EQUILIBRIUM CONCENTRATION OF A NEUTRAL POINT DEFECT IN SILICON

1. System and premises

The worked case is the neutral vacancy in a silicon wafer held at 1250 °C during a rapid thermal anneal. A vacancy forms when an atom leaves its lattice site and attaches to a kink at the wafer surface. The atom stays in the crystal, so the number of atoms is fixed and the crystal gains one lattice site.

Symbols:
A = number of atoms, fixed
n = number of vacancies
M = A + n = number of lattice sites, occupied or vacant
V = crystal volume
N = M/V = density of lattice sites at the anneal temperature
C = n/V = vacancy concentration
x = n/M = C/N = site fraction of vacancies
k = Boltzmann's constant

Premises:
P1. Temperature T and pressure p are uniform and fixed. The hold is long enough for vacancies to equilibrate with the surfaces throughout the wafer.
P2. The lattice sites are equivalent. A site holds at most one vacancy. Attaching an atom at a kink leaves the surface free energy unchanged.
P3. The vacancy density is so low that vacancies do not interact. Their formation free energies then add.
P4. A vacancy at a given site has g internal states of equal free energy, which differ in orientation or spin. An occupied site has one such state.
P5. The vacancy is neutral. Section 10 shows what this implies for the Fermi level.

Task: find the value of C that minimises the Gibbs free energy of the crystal.

2. Free energy with n vacancies

Fix which sites are vacant and which internal state each vacancy has. Call this a configuration. Lattice vibrations, electronic excitations within the configuration and volume fluctuations remain free. Their thermal average gives the configuration a Gibbs free energy Γ.

Let G₀ be the value of Γ for the perfect crystal of A atoms. Let G_f be the increase in Γ when one vacancy forms at a specified site in a specified internal state. By P2 and P4, G_f does not depend on the site or the state. By P3,

Γ = G₀ + n G_f.   (1)

At fixed T and p, a configuration has statistical weight exp(−Γ/kT). Let W(n) be the number of configurations with n vacancies. They have equal weights, so their sum is W(n) exp(−Γ/kT). The free energy of the crystal with n vacancies is −kT times the logarithm of this sum:

G(n) = G₀ + n G_f − kT ln W(n).   (2)

The second term is the cost of forming the vacancies. The third is −T times the configurational entropy k ln W.

3. Counting configurations

The n vacant sites are chosen from M = A + n sites. The order of choice does not matter, because exchanging two vacancies gives the same set of vacant sites. Each vacancy then takes one of g internal states independently. Hence

W(n) = gⁿ (A + n)! / (n! A!).   (3)

Adding one vacancy changes the count by the ratio

W(n+1)/W(n) = g (A + n + 1)/(n + 1).   (4)

The numerator A + n + 1 comes from (A + n + 1)!/(A + n)!, the denominator from (n + 1)!/n!.

4. Minimising the free energy

Define

q = g exp(−G_f/kT),   with 0 < q < 1.   (5)

From (2) and (4), the free energy change on adding one vacancy is

G(n+1) − G(n) = G_f − kT ln[g (A + n + 1)/(n + 1)]
             = −kT ln{q [1 + A/(n + 1)]}.   (6)

The quantity in braces falls as n rises, so the change (6) rises with n. It can therefore pass from negative to positive once, and G(n) has a single minimum, apart from a possible tie between two neighbouring integers.

The change is negative as long as

q (A + n + 1) > n + 1.

Collecting the terms in n + 1 gives

n + 1 < n₀,   n₀ = A q/(1 − q).   (7)

Thus G falls with each added vacancy until n reaches the integer part of n₀, and rises afterwards. If n₀ is an integer, n₀ − 1 and n₀ tie. Replacing the minimising integer by n₀ changes the vacancy number by at most one. For n₀ much larger than one, this is a small relative change.

The number of sites at n₀ is

A + n₀ = A + A q/(1 − q) = A/(1 − q).

Dividing n₀ by this number gives

x_eq = n₀/(A + n₀) = q = g exp(−G_f/kT).   (8)

Since C = xN,

C_eq = g N exp(−G_f/kT).   (9)

Low density entered through P3, the additivity of Γ. The counting itself needed no expansion in x, because N counts vacant as well as occupied sites.

5. Mean number and fluctuations

The minimum of G(n) gives the most probable vacancy number. The mean follows from the sum of the weights over n. Drop the common factor exp(−G₀/kT) and extend the additive model to all n:

Y = Σₙ [(A + n)!/(n! A!)] qⁿ = (1 − q)^−(A+1),   n = 0, 1, 2, …   (10)

This is the binomial series with a negative exponent. It converges for 0 < q < 1.

The operation q d/dq brings down a factor n from qⁿ. Applied once to ln Y, it gives the mean; applied twice, it gives the variance:

⟨n⟩ = (A + 1) q/(1 − q),   (11)
⟨n²⟩ − ⟨n⟩² = (A + 1) q/(1 − q)².   (12)

Comparison with (7) gives ⟨n⟩ − n₀ = q/(1 − q). For small q, the mean differs from n₀ by much less than one vacancy.

The square root of (12) divided by (11) is the relative width:

δ = 1/√[(A + 1) q].   (13)

By Chebyshev's inequality, the probability that n departs from ⟨n⟩ by a fraction b or more is at most (δ/b)². For a large crystal with many vacancies, δ is small, so the minimum and the mean describe the same concentration.

6. Other point defects: a changing number of sites

The same method covers defects whose formation changes the site number differently. Let M now be the number of sites available to the defect, and let each defect formed change M by s:

M = M₀ + s n.   (14)

Three cases:
s = 1: a vacancy, whose atom goes to a surface kink.
s = 0: a foreign atom from an external reservoir, placed in an interstitial position of an unchanged framework. Its G_f includes the cost of taking the atom from the reservoir.
s = −r: a self-interstitial whose atom comes from a surface kink, if each lattice site lost removes r interstitial positions.

The count is W = gⁿ M!/[n! (M − n)!]. For large m, Stirling's formula ln m! ≈ m ln m − m has the derivative ln m. Apply it with n, M and M − n large. By (14), M changes at the rate s and M − n at the rate s − 1, so

d ln W/dn = ln g + s ln M − ln n − (s − 1) ln(M − n).   (15)

Write n = xM and M − n = (1 − x)M. The powers of M cancel:

d ln W/dn = ln g − ln x + (1 − s) ln(1 − x).   (16)

Setting dG/dn = G_f − kT d ln W/dn to zero gives

x = q (1 − x)^(1−s).   (17)

For s = 1 this is x = q, in agreement with (8). For s = 0 it is x/(1 − x) = q. For small q, expand (17) by inserting x = q on its right-hand side:

x = q − (1 − s) q² + terms of order q³.   (18)

The first-order term does not contain s. At low density, C_eq = qN therefore holds in all three cases, with N the density of sites available to the defect concerned.

To identify the stationary point, differentiate dG/dn once more. From (14), dx/dn = (1 − s x)/M, hence

d²G/dn² = (kT/M) (1 − s x) [1/x + (1 − s)/(1 − x)].   (19)

As x tends to zero, the right-hand side approaches kT/(Mx) = kT/n, which is positive. The stationary point at low density is a minimum.

7. Enthalpy and entropy of formation

For one configuration, Γ = U + pV − TS, where S contains no entropy of choosing sites or internal states. Take the difference between the crystal with one vacancy and the perfect crystal, at the same T, p and number of atoms:

G_f = H_f − T S_f,   H_f = U_f + p V_f.   (20)

Here U_f, V_f and S_f are the changes in energy, volume and entropy. At fixed pressure, S_f = −(∂G_f/∂T)_p.

Insert (20) into (9):

exp(−G_f/kT) = exp(S_f/k) exp(−H_f/kT),

C_eq = g N exp(S_f/k) exp(−H_f/kT).   (21)

This is the equilibrium concentration. The site choice gives N, the internal states give g, and the remaining entropy change gives exp(S_f/k).

8. What belongs in g and what belongs in S_f

Internal states. If each of g_o equivalent orientations has total spin S_s with its spin states degenerate, then

g = g_o (2S_s + 1).   (22)

Suppose instead that internal state j lies at free energy ε_j above the lowest one, with ε_j independent of T. Each vacancy then contributes the sum of exp[−(G_f + ε_j)/kT] over j. The factor g is replaced by

z(T) = Σⱼ exp(−ε_j/kT).   (23)

The internal free energy is −kT ln z, and its entropy is

S_int = d(kT ln z)/dT = k ln z + ⟨ε⟩/T.   (24)

For g states with ε_j = 0, S_int = k ln g. An entropy of formation that already contains k ln g must therefore be used in (21) without the separate factor g. Otherwise the internal states are counted twice.

Vibrations. A harmonic model shows how S_f arises. The perfect crystal and the crystal with a vacancy have the same number of atoms, hence the same number of vibrational modes. Let their angular frequencies be ω_i and ω′_i, independent of T. One mode has the free energy

F(ω) = −kT ln Σᵥ exp[−ħω(v + 1/2)/kT]
     = kT ln[2 sinh(ħω/2kT)],   v = 0, 1, 2, …   (25)

The second line follows from the geometric series. For ħω much smaller than kT, 2 sinh(ħω/2kT) approaches ħω/kT. In the difference between the two crystals, the factors ħ/kT cancel mode by mode:

G_f = H_s + kT Σᵢ ln(ω′_i/ω_i).   (26)

Here H_s is the static formation enthalpy, taken independent of T. Differentiation with respect to T gives

S_f = k Σᵢ ln(ω_i/ω′_i),   exp(S_f/k) = Πᵢ (ω_i/ω′_i).   (27)

In this model, modes that soften when the vacancy forms raise S_f and C_eq. Modes that stiffen lower them.

9. Temperature dependence

Take g constant. From (8), ln x_eq = ln g − G_f/kT. Differentiate G_f/T at fixed pressure:

d(G_f/T)/dT = −S_f/T − G_f/T²
            = −S_f/T − (H_f − T S_f)/T²
            = −H_f/T².   (28)

The terms in S_f cancel. Therefore

d ln x_eq/dT = H_f/(kT²),
d ln x_eq/d(1/T) = −H_f/k.   (29)

Equation (29) also holds when H_f and S_f depend on temperature. The slope of ln x_eq against 1/T at a given temperature yields H_f at that temperature.

For C_eq = N x_eq, the slope d ln C_eq/dT contains the further term d ln N/dT. If N is held constant, as in the illustration below, this term vanishes.

10. Why neutrality removes the Fermi level

Let vacancies occur in several charge states Q, counted in units of the elementary charge. Electrons are exchanged with a reservoir of electrochemical potential μ_e, which is the Fermi level. Interactions between the vacancies are still left out, as in P3.

A vacancy of charge Qe forms by giving Q electrons to the reservoir. Its formation free energy is

G_f(Q) = G_f⁰(Q) + Q μ_e,   (30)

where G_f⁰(Q) is the part independent of μ_e.

Let n_Q be the number of vacancies in state Q, and g_Q the number of internal states of each. With M = A + Σ n_Q sites, the count is

W = [M!/(A! Π n_Q!)] Π g_Q^(n_Q).   (31)

Adding one vacancy of charge state Q multiplies the statistical weight by

q_Q (M + 1)/(n_Q + 1),   q_Q = g_Q exp[−G_f(Q)/kT].   (32)

At the most probable numbers, this ratio is one to within the rounding to integers. For large n_Q and M,

n_Q/M = q_Q.   (33)

For Q = 0, the term Q μ_e in (30) vanishes. At given T, p, g and G_f, the neutral site fraction is therefore independent of the Fermi level. Charged vacancies add their own numbers to the total and leave this fraction unchanged. Equation (21) gives the neutral concentration, not the sum over charge states.

11. Illustration: vacancies at the anneal temperature

A model silicon wafer has a diameter of 300 mm and a thickness of 0.775 mm. It is held at 1250 °C, which is T = 1523.15 K.

The model parameters are assumed:
site density N = 5 × 10²² cm⁻³
formation enthalpy H_f = 3.8 eV
non-configurational formation entropy S_f = 7 k
internal states g = 3, from three equivalent orientations with zero spin

Step 1. Thermal energy:
kT = 0.1313 eV.

Step 2. Enthalpy factor:
H_f/kT = 28.95,
exp(−H_f/kT) = 2.67 × 10⁻¹³.

Step 3. Entropy factor:
exp(S_f/k) = 1100.

Step 4. Site fraction, from (8) and (20):
x_eq = g exp(S_f/k) exp(−H_f/kT) = 8.79 × 10⁻¹⁰.

Step 5. Concentration, from (21):
C_eq = N x_eq = 4.39 × 10¹³ cm⁻³.

Spacing. The length C_eq^(−1/3) is 283 nm, while N^(−1/3) is 0.271 nm. Their ratio is 1040. The model wafer is thus dilute, as P3 requires.

Fluctuations. The wafer volume is 54.8 cm³, so the wafer contains 2.41 × 10¹⁵ neutral vacancies at equilibrium. Equation (13) gives a relative width of 2.0 × 10⁻⁸.

Sensitivity. With N constant, (29) gives a relative rise in C_eq of 1.9 % per kelvin at this temperature. Raising the assumed H_f by 0.1 eV at unchanged S_f multiplies C_eq by 0.467.

The equilibrium vacancy concentration climbs by orders of magnitude over the plotted temperature range, and the curve for the higher formation enthalpy lies below the other throughout. Both curves show C_eq from (21), for H_f = 3.8 eV and 3.9 eV, with N = 5 × 10²² cm⁻³, S_f = 7 k and g = 3 held fixed. The vertical line marks the anneal temperature of 1250 °C.

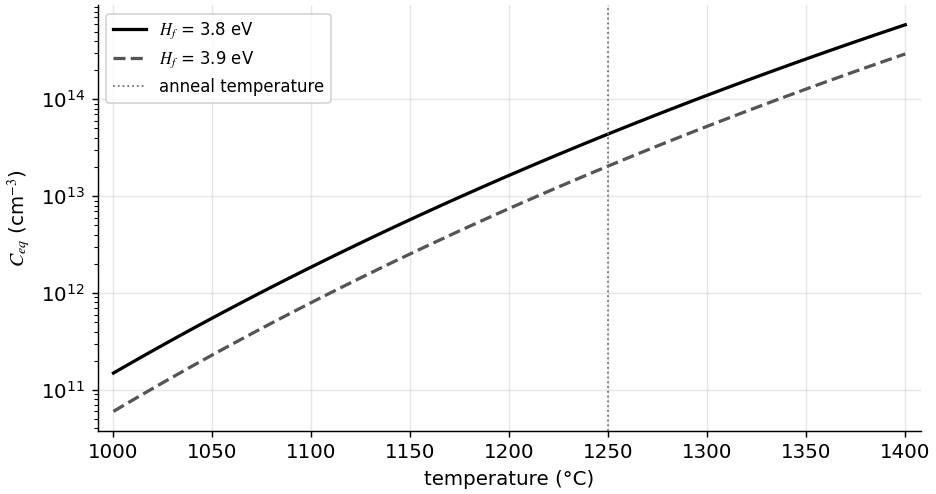

Result for the model wafer at 1250 °C: C_eq = 4.4 × 10¹³ cm⁻³ neutral vacancies.